\section*{Projection and transfer operators: comments in the margin, with limits and scales}

\paragraph{1. To the definition: what is assumed.}
Let $G$ be a finite group of order $h$, represented by unitary linear operators with $O_RO_S=O_{RS}$. For each inequivalent irreducible representation $j$ choose one set of unitary matrices $D^{(j)}(R)$ of dimension $l_j$, and keep it. Define
\begin{equation}
P^{(j)}_{kl}=\frac{l_j}{h}\sum_{R}D^{(j)}_{kl}(R)^*\,O_R .
\end{equation}
A function $\varphi_l$ belongs to row $l$ if it has partners with $O_R\varphi_l=\sum_k D^{(j)}_{kl}(R)\varphi_k$. For spinors, $G$ is the double group and $h$ is its order; the steps below stay the same.

\paragraph{2. To ``one easily verifies'': the product.}
In $P^{(i)}_{kl}P^{(j)}_{mn}$ put $T=RS$. Unitarity gives $D^{(j)}_{mn}(R^{-1}T)^*=\sum_p D^{(j)}_{pm}(R)\,D^{(j)}_{pn}(T)^*$. The sum over $R$ is then the orthogonality theorem,
\begin{equation}
\sum_R D^{(i)}_{kl}(R)^*D^{(j)}_{pm}(R)=\frac{h}{l_j}\,\delta_{ij}\delta_{kp}\delta_{lm},
\end{equation}
and what remains is
\begin{equation}
P^{(i)}_{kl}P^{(j)}_{mn}=\delta_{ij}\delta_{lm}P^{(j)}_{kn}.
\end{equation}
The inner indices must meet, as for matrix units. Taking the adjoint and renaming $R\to R^{-1}$ gives $P^{(j)\dagger}_{kl}=P^{(j)}_{lk}$. Hence $P^{(j)}_{kk}$ is an orthogonal projector, while $P^{(j)}_{kl}$ with $k\neq l$ squares to zero.

\paragraph{3. To the completeness sum.}
The trace over rows gives the character projector
\begin{equation}
P^{(j)}=\sum_kP^{(j)}_{kk}=\frac{l_j}{h}\sum_R\chi_j(R)^*O_R .
\end{equation}
Column orthogonality of the characters gives $\sum_j l_j\chi_j(R)^*=h\,\delta_{R,E}$, where this $E$ is the identity element. Therefore $\sum_jP^{(j)}=1$.

\paragraph{4. To the prefactor: how it scales.}
The operators $P^{(j)}_{kl}$ are dimensionless and contain no energy. If $l_j/h$ is dropped, the bare sums $B_{kl}=\sum_RD_{kl}^*O_R$ obey $B_{kl}B_{ln}=(h/l_j)B_{kn}$. For the group $T_d$ with $h=24$, each product then gains a factor 24 for $A_1$, 12 for $E$ and 8 for $T_2$. With the prefactor, repeated projection changes nothing.

\paragraph{5. To ``the same norm'': for which input?}
From the definition of a row and the orthogonality theorem, $P_{kl}\varphi_l=\varphi_k$. For any input $\phi$,
\begin{equation}
\|P_{kl}\phi\|^2=\langle\phi|P_{lk}P_{kl}|\phi\rangle=\|P_{ll}\phi\|^2 .
\end{equation}
The norm is that of the row-$l$ part. Let $\phi=\cos\alpha\,\varphi_l+\sin\alpha\,\chi$ with unit vectors $\varphi_l$, $\chi$, $P_{ll}\chi=0$ and $0\le\alpha\le\pi/2$. Then the output is $\cos\alpha\,\varphi_k$. Its norm is $1-\alpha^2/2+\dots$ for a nearly pure input and $(\pi/2-\alpha)+\dots$ for a nearly foreign one. Retained and lost weight are equal at $\alpha=\pi/4$. After normalisation the result is $\varphi_k$ for every $\alpha<\pi/2$.

\paragraph{6. To the example: twelve sites around a vacancy.}
Put a vacancy of diamond at the origin. In units of half the cubic lattice constant, its second neighbours are the twelve points $(\pm1,\pm1,0)$, $(\pm1,0,\pm1)$, $(0,\pm1,\pm1)$. Each carries one orthonormal $s$-like orbital, so that $O_R|\mathbf s\rangle=|R\mathbf s\rangle$. A site is left in place by the identity and by one mirror $\sigma_d$. By Frobenius reciprocity, representation $j$ occurs
\begin{equation}
m_j=\tfrac12\left[\chi_j(E)+\chi_j(\sigma_d)\right]
\end{equation}
times, which gives $A_1+E+T_1+2T_2$. All sites are equivalent, so one site orbital has weight $l_jm_j/12$ in representation $j$: $1/12$, $1/6$, $1/4$ and $1/2$ in this order.

\paragraph{7. To ``apply the projector to an orbital'': $P_{zz}$ gives one copy per seed.}
For $T_2$ take $D(R)=R$, the matrices acting on $(x,y,z)$. Two seeds give
\begin{equation}
P_{zz}|101\rangle=\frac{f_1}{\sqrt8},\qquad P_{zz}|110\rangle=\frac{f_2}{2},
\end{equation}
where $f_1$ has amplitude $z/\sqrt8$ on the eight sites with $z\neq0$, and $f_2$ has amplitude $xy/2$ on the four sites with $z=0$. They are orthonormal because they share no site. The retained weights, $1/8$ and $1/4$, lie beyond the crossover of comment 5, and the normalised functions are still pure. The operators $P_{xz}$ and $P_{yz}$ supply the partners of both copies with matching phases.

\paragraph{8. To ``the Hamiltonian becomes block diagonal''.}
If $H$ commutes with all $O_R$, it commutes with $P_{kl}$. With $f^{p}_k=P_{kz}f^{p}_z$ and $p,q$ labelling the copies,
\begin{equation}
\langle f^p_k|H|f^q_l\rangle=\langle f^p_z|P_{zk}P_{lz}H|f^q_z\rangle
=\delta_{kl}\langle f^p_z|H|f^q_z\rangle .
\end{equation}
One $2\times2$ block therefore serves all three rows of $T_2$.

As a model, let $H$ have zero site energy and matrix elements between closest pairs of the twelve sites. The element is $t$ if both sites are bonded to the same first neighbour of the vacancy, and $t'$ otherwise. First neighbours lie along $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$. The $t$ pairs form four separate triangles, and so do the $t'$ pairs. Let $\Pi$ and $\Pi'$ project on the functions that are constant on each triangle of the respective set. Then
\begin{equation}
H=-(t+t')+3t\,\Pi+3t'\,\Pi' .
\end{equation}
Four triangles span $A_1+T_2$, so $E$ and $T_1$ are annihilated by both projectors. They share the level $-(t+t')$, a degeneracy of this model that the projection algebra does not demand. The uniform function gives $A_1$ the level $2(t+t')$.

\paragraph{9. To the repeated representation: one ratio decides.}
Write $S=t+t'$ and $D=t-t'$, with $t>0$ and $S>0$. In the basis $f_1,f_2$
\begin{equation}
H_{T_2}=\begin{pmatrix}S&\sqrt2D\\ \sqrt2D&0\end{pmatrix},\qquad
E_\pm=\frac{S\pm Q}{2},\qquad Q=\sqrt{S^2+8D^2}.
\end{equation}
Dimensional analysis says $E_\pm=S\,F_\pm(\eta)$ with $\eta=D/S$. The eigenvectors depend on $\eta$ alone. For small $|\eta|$
\begin{equation}
E_+=S(1+2\eta^2+\dots),\qquad E_-=-2S\eta^2+\dots,
\end{equation}
and for large $|\eta|$
\begin{equation}
E_\pm=\pm\sqrt2\,|D|+\frac S2\pm\frac{S^2}{8\sqrt2\,|D|}+\dots
\end{equation}
The root has branch points at $\eta=\pm i/\sqrt8$. The first series thus converges for $|\eta|<1/\sqrt8$ and the second for $|\eta|>1/\sqrt8$. At this crossover the coupling $\sqrt2|D|$ equals half the diagonal distance $S$.

Which of the two expansions should one use for the upper level at a given ratio $\eta$? The plot shows $E_+/S$ for positive $\eta$, with the full root beside the small-$\eta$ series through $\eta^2$ and the large-$\eta$ series through $1/\eta$. The two truncated series cross at $\eta=1/\sqrt8$, where both give 1.25 against the full value 1.21; the former is closer to the left of this point and the latter to the right.

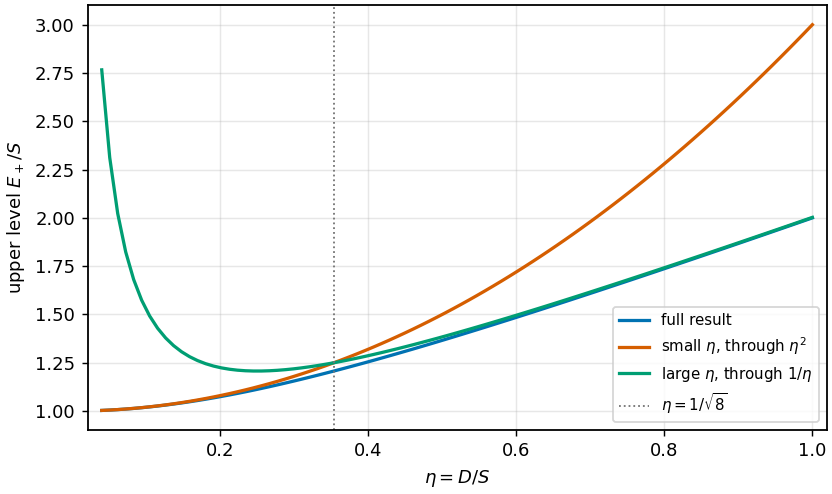

\paragraph{10. To the same block, seen from separate triangles.}
With $u=t'/t$ the limit $u\to0$ leaves four uncoupled triangles, and
\begin{equation}
\frac{E_+}{t}=2-\frac{2u}{3}+\frac{8u^2}{27}+\dots,\qquad
\frac{E_-}{t}=-1+\frac{5u}{3}-\frac{8u^2}{27}+\dots
\end{equation}
Here $Q/t=\sqrt{9-14u+9u^2}$. Its zeros are complex conjugates with product 1, so the series converges for $|u|<1$. For $u>1$, exchange $t$ and $t'$ and expand in $1/u$. Since $\eta=(1-u)/(1+u)$, the crossover of comment 9 on the side $u<1$ lies at $u=$ 0.478. Between this value and 1 both the series in $\eta$ and the series in $u$ converge.

\paragraph{11. To ``if the symmetry is slightly broken''.}
Add a site energy $\Delta\,(z^2-2/3)$, which sums to zero over the twelve sites. The twofold rotations about $x$, $y$ and $z$ survive and keep the three rows apart. In row $z$ these rotations admit $T_1$ too, but the mirror $x\leftrightarrow y$, which also survives, separates it. Hence the block of $f_1,f_2$ remains closed:
\begin{equation}
E^z_\pm=\frac12\left[S-\frac\Delta3\pm\sqrt{(S+\Delta)^2+8D^2}\right].
\end{equation}
For small $|\Delta|$
\begin{equation}
E^z_\pm=E_\pm+\frac\Delta6\left(\pm\frac{3S}{Q}-1\right)\pm\frac{2D^2\Delta^2}{Q^3}+\dots,
\end{equation}
and for large positive $\Delta$
\begin{equation}
E^z_+=S+\frac\Delta3+\frac{2D^2}{\Delta}+\dots,\qquad
E^z_-=-\frac{2\Delta}3-\frac{2D^2}{\Delta}+\dots
\end{equation}
For $D\neq0$ the branch points $\Delta=-S\pm i\sqrt8D$ have modulus $Q$. The crossover is therefore $|\Delta|=Q$, the unperturbed distance of the two $T_2$ levels.

\paragraph{12. To the transfer operator under that perturbation.}
$P_{xz}$ still produces a function of equal norm, but in general no longer one of equal mean energy. The diagonal elements of $z^2-2/3$ are $1/3$ and $-2/3$ for $f_1,f_2$ in row $z$, and $-1/6$ and $1/3$ for their partners in row $x$. The off-diagonal ones vanish. With the weights $(1\pm S/Q)/2$ of $f_1$ and $f_2$ in the upper level, its splitting to first order in $\Delta$ is
\begin{equation}
E^z_+-E^x_+=\frac\Delta4\left(\frac{3S}{Q}-1\right).
\end{equation}
Its limits are $\Delta(1/2-3\eta^2)$ for small $|\eta|$, $4u\Delta/9$ for small $|u|$, and $\Delta[-1/4+3S/(8\sqrt2|D|)]$ for large $|\eta|$. Since $9S^2-Q^2=32\,tt'$, the coefficient of $\Delta$ changes sign at $t'=0$. There the upper functions are constant on each triangle, and each triangle has one site with $z=0$ and two with $z^2=1$, so the perturbation averages to zero.

\paragraph{13. To the missing numbers.}
Assume $t=$ 0.5 eV and $t'=$ 0.3 eV. Then $u=$ 0.600 and $\eta=$ 0.250, a point where both series converge. The levels of the model are as follows.

\begin{center}
\begin{tabular}{lll}
Representation & Level & Energy (eV)\\ \hline
$A_1$ & $2S$ & 1.60\\
$T_2$, upper & $(S+Q)/2$ & 0.890\\
$T_2$, lower & $(S-Q)/2$ & −0.0899\\
$E$ and $T_1$ & $-S$ & −0.800
\end{tabular}
\end{center}

For the upper $T_2$ level, the series in $\eta$ through second order gives 0.900 eV, and the series in $u$ through second order gives 0.853 eV. The former is closer at this point.

Let a uniaxial tension $\sigma$ act along $z$ and let the strain be homogeneous, as in the bulk. Subtracting Hooke's law for the stress-free $x$ direction from that for $z$ leaves $\sigma=(C_{11}-C_{12})(\varepsilon_{zz}-\varepsilon_{xx})$. The model keeps $t$ and $t'$ fixed and sets
\begin{equation}
\Delta=\Xi(\varepsilon_{zz}-\varepsilon_{xx})=\frac{\Xi\,\sigma}{C_{11}-C_{12}},
\end{equation}
with an assumed $\Xi=$ 5 eV. The compiled values for diamond at 300 K are $C_{11}=$ 1079 GPa and $C_{12}=$ 124 GPa (Ioffe Institute). At $\sigma=$ 1 GPa this gives $\Delta=$ 5.24 meV and a splitting of 1.90 meV between rows $z$ and $x$ of the upper level. The condition $\Delta=Q$ corresponds to $\sigma=$ 187 GPa when Hooke's law is extrapolated; this is a scale of the model. The chosen stress lies in the small-$\Delta$ regime.